# Completeness of the spherical harmonics and the truncated delta kernel

## Beside the completeness relation

**Conventions.** A direction is a unit vector $\mathbf n$ with polar angles $\theta,\phi$. The measure is $d\Omega=\sin\theta\,d\theta\,d\phi$, and $\|f\|^2=\int|f|^2d\Omega$. The $Y_{lm}$ are orthonormal in this measure and carry the Condon–Shortley phase. Legendre polynomials have $P_l(1)=1$. Two directions enclose the angle $\gamma$, and $x=\mathbf n\cdot\mathbf n'=\cos\gamma$. The completeness relation is

$$\sum_{l=0}^{\infty}\sum_{m=-l}^{l}Y_{lm}(\mathbf n)\,Y_{lm}^*(\mathbf n')=\delta(\cos\theta-\cos\theta')\,\delta(\phi-\phi').\tag{1}$$

The right side stands for the distribution that turns $f(\mathbf n')$ into $f(\mathbf n)$ on integration over $d\Omega'$. Its argument is $\cos\theta$ because $d\Omega=|d\cos\theta|\,d\phi$. This definition also covers the poles, where $\phi$ is undefined.

**What a cutoff leaves.** Stop the sum at $l=L$ and apply the addition theorem to each $l$:

$$K_L(x)=\sum_{l=0}^{L}\sum_{m=-l}^{l}Y_{lm}(\mathbf n)\,Y_{lm}^*(\mathbf n')=\sum_{l=0}^{L}\frac{2l+1}{4\pi}P_l(x).\tag{2}$$

By orthonormality, the operator

$$(\Pi_Lf)(\mathbf n)=\int K_L(\mathbf n\cdot\mathbf n')\,f(\mathbf n')\,d\Omega'$$

is the orthogonal projector on the space $V_L$ spanned by the harmonics with $l\le L$. This space has dimension $(L+1)^2$. On a function in $V_L$ the finite kernel acts as the delta function does, and it annihilates each harmonic with $l>L$.

**Why no function is missing.** A homogeneous polynomial in three variables is a sum of harmonic homogeneous polynomials multiplied by powers of $r^2$. On the unit sphere, a harmonic homogeneous polynomial of degree $l$ is a combination of the $Y_{lm}$ with that $l$. Hence $V_L$ contains all polynomials of degree at most $L$. By the Stone–Weierstrass theorem, polynomials approximate each continuous function on the sphere uniformly, and continuous functions are dense among the square-integrable ones. Since $\Pi_Lf$ is the element of $V_L$ nearest to $f$, it follows that $\|f-\Pi_Lf\|\to0$ for each square-integrable $f$.

**When the value at a point is recovered.** Let $f$ be twice continuously differentiable, and let $f_l$ be its part of degree $l$. The angular Laplacian $\Lambda$ is self-adjoint with eigenvalues $-l(l+1)$, so $\|f_l\|\le\|\Lambda f\|/[l(l+1)]$ for $l\ge1$. The Cauchy–Schwarz inequality and the addition theorem then give

$$|f_l(\mathbf n)|\le\sqrt{\frac{2l+1}{4\pi}}\;\frac{\|\Lambda f\|}{l(l+1)}.$$

The bound falls as $l^{-3/2}$ and is summable. Thus $\Pi_Lf\to f$ uniformly, which is the content of (1) for such test functions.

## Beside the closed form

**The sum telescopes.** The recurrence $(2l+1)xP_l=(l+1)P_{l+1}+lP_{l-1}$, with $P_{-1}=0$, can be rearranged to

$$(2l+1)(1-x)P_l=(l+1)(P_l-P_{l+1})-l\,(P_{l-1}-P_l).$$

The second term on the right cancels the first term of the preceding $l$. Summing from $0$ to $L$ leaves

$$K_L(x)=\frac{L+1}{4\pi}\,\frac{P_L(x)-P_{L+1}(x)}{1-x}.\tag{3}$$

**The peak counts functions.** At $x=1$ the quotient is read as a limit, which (2) supplies. At $x=-1$ one uses $P_l(-1)=(-1)^l$:

$$K_L(1)=\frac{(L+1)^2}{4\pi},\qquad K_L(-1)=(-1)^L\,\frac{L+1}{4\pi}.\tag{4}$$

The first value is the maximum, because $|P_l|\le1$. It equals the number of functions per unit solid angle. The second grows in magnitude with $L$, although the delta function vanishes at the antipode. The series in (1) therefore does not converge point by point: the integral over $\mathbf n'$ has to be taken before the limit.

**Negative values are forced.** For $L\ge1$ and fixed $\mathbf n$, both $1$ and $1-\mathbf n\cdot\mathbf n'$ belong to $V_L$. Reproducing their values at $\mathbf n'=\mathbf n$ gives

$$\int K_L\,d\Omega'=1,\qquad\int(1-x)\,K_L\,d\Omega'=0.$$

Since $1-x\ge0$ and the kernel is positive near its peak, the second integral requires it to be negative elsewhere. So a smallest angle $\gamma_L$ exists at which $K_L$ vanishes. The cap $\gamma<\gamma_L$ is called the central lobe.

**The weight of the central lobe.** The identity $(2l+1)P_l=P'_{l+1}-P'_{l-1}$ also telescopes, to $4\pi K_L=P'_L+P'_{L+1}$. At a zero of the kernel, (3) gives $P_L=P_{L+1}$. The weight of the lobe is therefore

$$W_L=2\pi\int_{\cos\gamma_L}^{1}K_L(x)\,dx=1-P_L(\cos\gamma_L).\tag{5}$$

## Beside the smallest model: four functions

**The kernel.** The kernel $K_0=1/4\pi$ does not distinguish directions, so the smallest cutoff that does is $L=1$. Take the real basis

$$e_0=\frac1{\sqrt{4\pi}},\qquad(e_1,e_2,e_3)=\sqrt{\frac3{4\pi}}\,(n_x,n_y,n_z).$$

Here $Y_{00}=e_0$, $Y_{10}=e_3$ and $Y_{1,\pm1}=\mp(e_1\pm ie_2)/\sqrt2$. This change of basis is unitary and leaves the sum in (2) unchanged:

$$K_1(x)=\sum_{a=0}^{3}e_a(\mathbf n)\,e_a(\mathbf n')=\frac{1+3x}{4\pi}.\tag{6}$$

The factorisation $P_1-P_2=\tfrac12(1-x)(1+3x)$ shows that (3) gives the same function. The peak is $1/\pi$ and the antipodal value is $-1/2\pi$, as (4) requires. The single zero lies at $x=-1/3$, so $\gamma_1$ is 1.911 rad, or 109.5°. Integrating (6) from $-1/3$ to $1$ gives $W_1=4/3$, in agreement with (5). The rest of the sphere carries the weight $-1/3$.

**Four directions turn the kernel into a Kronecker delta.** Choose the corners of a regular tetrahedron,

$$\mathbf n_1=\frac{(1,1,1)}{\sqrt3},\quad\mathbf n_2=\frac{(1,-1,-1)}{\sqrt3},\quad\mathbf n_3=\frac{(-1,1,-1)}{\sqrt3},\quad\mathbf n_4=\frac{(-1,-1,1)}{\sqrt3}.$$

Each pair has the scalar product $-1/3$, so each corner lies on the zero of the kernel centred on any other. Give each corner a quarter of the sphere, the solid angle $\pi$, and tabulate the basis as $U_{ia}=\sqrt\pi\,e_a(\mathbf n_i)$:

$$U=\frac12\begin{pmatrix}1&1&1&1\\1&1&-1&-1\\1&-1&1&-1\\1&-1&-1&1\end{pmatrix}.$$

The columns are orthonormal, and so are the rows. The two statements read

$$\pi\sum_{i=1}^{4}e_a(\mathbf n_i)\,e_b(\mathbf n_i)=\delta_{ab},\qquad\sum_{a=0}^{3}e_a(\mathbf n_i)\,e_a(\mathbf n_j)=\frac{\delta_{ij}}{\pi}.\tag{7}$$

The second is (1) on a sphere of four points, with no limit to take. The integral has become $\pi\sum_i$, and the delta function has become $\delta_{ij}$ divided by the solid angle of one point.

**Orthonormality does not imply completeness.** For a square matrix, $U^{\mathsf T}U=1$ implies $UU^{\mathsf T}=1$. Now delete the last column, $v=\tfrac12(1,-1,-1,1)^{\mathsf T}$. The three remaining columns are still orthonormal, but the matrix of row products becomes $1-vv^{\mathsf T}$, with diagonal entries $3/4$ and off-diagonal entries $\pm1/4$. What is missing from the identity is the projector on the omitted function. In the same way, $1-\Pi_L$ on the full sphere is the projector on the harmonics with $l>L$.

**Back on the full sphere.** Define $\chi_i(\mathbf n)=\sqrt\pi\,K_1(\mathbf n\cdot\mathbf n_i)$. Because $\Pi_1^2=\Pi_1$,

$$\int\chi_i\chi_j\,d\Omega=\pi K_1(\mathbf n_i\cdot\mathbf n_j)=\delta_{ij}.$$

The four kernels thus form an orthonormal basis of $V_1$, each peaked at one corner. A function $f$ in $V_1$ has the coefficient $\sqrt\pi\,f(\mathbf n_i)$ along $\chi_i$, so four samples determine it:

$$f(\mathbf n)=\pi\sum_{i=1}^{4}K_1(\mathbf n\cdot\mathbf n_i)\,f(\mathbf n_i).\tag{8}$$

**The construction does not repeat at $L=2$.** There $K_2=3(5x^2+2x-1)/8\pi$, with zeros $x_\pm=(-1\pm\sqrt6)/5$. Suppose nine directions made the matrix $K_2(\mathbf n_i\cdot\mathbf n_j)$ diagonal. Its diagonal entries all equal $9/4\pi$, so the table of nine real harmonics at these directions would be a multiple of an orthogonal matrix. Orthogonality of the constant column to the three columns with $l=1$ would give $\sum_j\mathbf n_j=0$. Take the scalar product with $\mathbf n_1$, and let $p$ of the other eight directions have the cosine $x_+$:

$$1+p\,x_++(8-p)\,x_-=0,\qquad\text{that is,}\qquad(2p-8)\sqrt6=3.$$

No integer $p$ satisfies this, so no such nine directions exist. Equations (2) to (5) do not depend on a set of points and remain valid.

## Beside the first zero

**Where the Bessel function enters.** Put $N=L+1$ and $\gamma=u/N$, and let $N\to\infty$ with $u$ bounded. For $l=sN$, the Mehler–Heine formula gives $P_l(\cos(u/N))\to J_0(su)$. The sum (2), divided by its peak, becomes a Riemann sum:

$$\frac{K_L(\cos(u/N))}{K_L(1)}=\sum_{l=0}^{L}\frac{2l+1}{N^2}P_l\!\left(\cos\frac uN\right)\;\to\;\int_0^12s\,J_0(su)\,ds=\frac{2J_1(u)}{u}.$$

The convergence is uniform for bounded $u$. The limit first changes sign at $j_{1,1}$, the first positive zero of $J_1$, which is 3.8317. Together with (5), this gives

$$(L+1)\,\gamma_L\to j_{1,1},\qquad W_L\to1-J_0(j_{1,1}).\tag{9}$$

**The model against the limit.** The table compares the roots of the finite sum (2) with the estimate from (9).

| $L$ | Peak (sr$^{-1}$) | $\gamma_L$ (rad) | $j_{1,1}/(L+1)$ (rad) | $W_L$ |
|---|---|---|---|---|
| 1 | 0.318 | 1.91063 | 1.91585 | 1.333 |
| 2 | 0.716 | 1.27668 | 1.27724 | 1.374 |
| 4 | 1.99 | 0.76630 | 0.76634 | 1.393 |
| 8 | 6.45 | 0.42574 | 0.42575 | 1.400 |

For four functions, the estimate exceeds the tetrahedral angle by 0.27 %. The limiting weight of the central lobe is 1.403, against $4/3$ in the model. Raising $L$ therefore narrows the lobe without bringing its weight to one: the rest of the sphere keeps a net weight that tends to -0.403.

The first zeros nearly coincide, close to $j_{1,1}$ = 3.8317, when the kernels for $L=1$, $2$, $4$ and $8$ are divided by their peaks and plotted against $u=(L+1)\gamma$. The curves differ mainly beyond this zero, where the one for $L=1$ falls to $-1/2$ at its antipode, $u=2\pi$. As $L$ grows, the negative lobe does not fade but settles on that of the limit $2J_1(u)/u$.

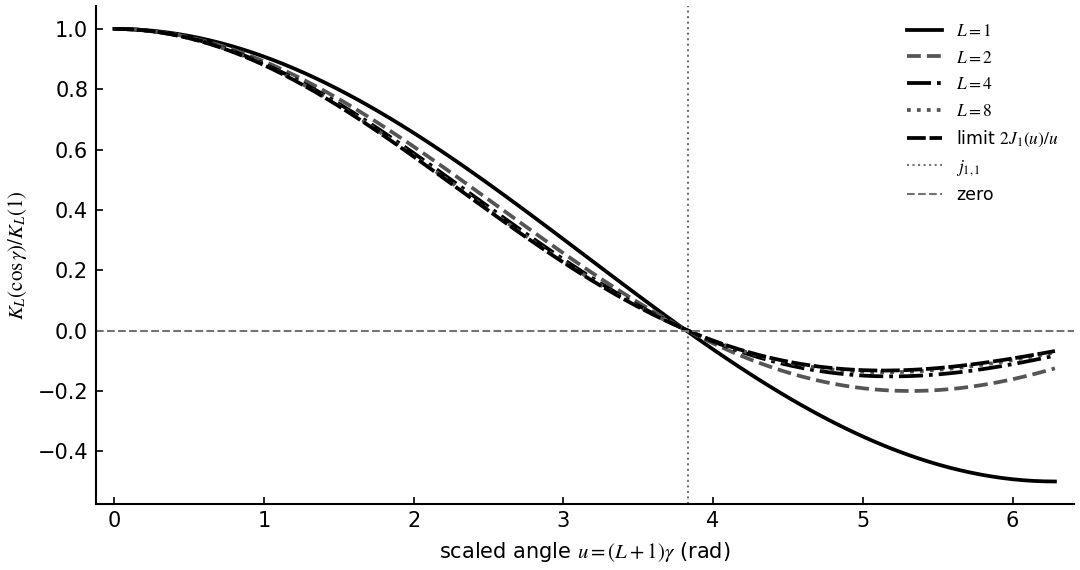

## Beside a Fermi-surface expansion

**A surface with three degrees.** Take a model metal of cubic symmetry whose Fermi surface is one closed sheet, met once by each ray from the zone centre. Let its radius be

$$k_F(\mathbf n)=k_0\,[1+\epsilon\,g(\mathbf n)],\qquad g=27\,n_x^2n_y^2n_z^2,$$

with an assumed $k_0$ of 12 nm$^{-1}$ and an assumed $\epsilon$ of 0.1. The function $g$ is non-negative. It vanishes along $[001]$ and $[110]$ and reaches its maximum, $1$, along the eight $\langle111\rangle$ directions.

To separate the degrees, start from the harmonic polynomial $H_4=r_x^4+r_y^4+r_z^4-\tfrac35r^4$. Differentiation gives

$$\nabla^2(r_x^2r_y^2r_z^2)=\tfrac25r^4-H_4,\qquad\nabla^2(r^2H_4)=22H_4,\qquad\nabla^2r^6=42r^4.$$

Hence $H_6=r_x^2r_y^2r_z^2+\tfrac1{22}r^2H_4-\tfrac1{105}r^6$ is harmonic too. On the unit sphere,

$$g=\frac9{35}-\frac{27}{22}H_4+27H_6,\tag{10}$$

and the three terms have $l=0$, $4$ and $6$.

**What each kernel returns.** The projector $\Pi_L$ keeps the terms of (10) with $l\le L$. Along $[001]$, $[110]$ and $[111]$, the values of $H_4$ are $2/5$, $-1/10$ and $-4/15$. The model's truncated radii $\Pi_Lk_F$, in nm$^{-1}$, follow:

| Cutoff | $[001]$ | $[110]$ | $[111]$ |
|---|---|---|---|
| $L=0$ to $3$ | 12.31 | 12.31 | 12.31 |
| $L=4,5$ | 11.72 | 12.46 | 12.70 |
| $L\ge6$ | 12.00 | 12.00 | 13.20 |

The four-function kernel returns a sphere with the mean radius. From $L=6$ on, $k_F$ lies in $V_L$, and the finite kernel reproduces it as the delta function in (1) does.

**The negative lobes show in the radius.** At $L=4$ the surface dips below $k_0$ along $[001]$, although $k_F\ge k_0$ in each direction. About this axis the azimuthal mean of $g$ is $\tfrac{27}{8}x^2(1-x^2)^2$, so

$$(\Pi_Lg)_{[001]}=\frac{27\pi}{4}\int_{-1}^{1}K_L(x)\,x^2(1-x^2)^2\,dx.$$

This equals $9/35$, $-18/77$ and $0$ for $L=1$, $4$ and $6$, in agreement with (10). The factor multiplying $K_L$ is non-negative, so the dip of 0.28 nm$^{-1}$ comes from the angles at which $K_4$ is negative.

**Four samples do not give the orthogonal projection.** All four tetrahedral corners are $\langle111\rangle$ directions, where $g=1$. Since $\sum_i\mathbf n_i=0$, the right side of (8) applied to $g$ gives the constant $1$, whereas $\Pi_1g=9/35$. Sampling thus yields a sphere of radius 13.20 nm$^{-1}$, and the orthogonal projection $\Pi_1$ one of radius 12.31 nm$^{-1}$. The terms with $l=4$ and $l=6$ each take a single value on the four corners, so the discrete completeness relation (7) assigns them to $e_0$, while the integral with $K_1$ removes them.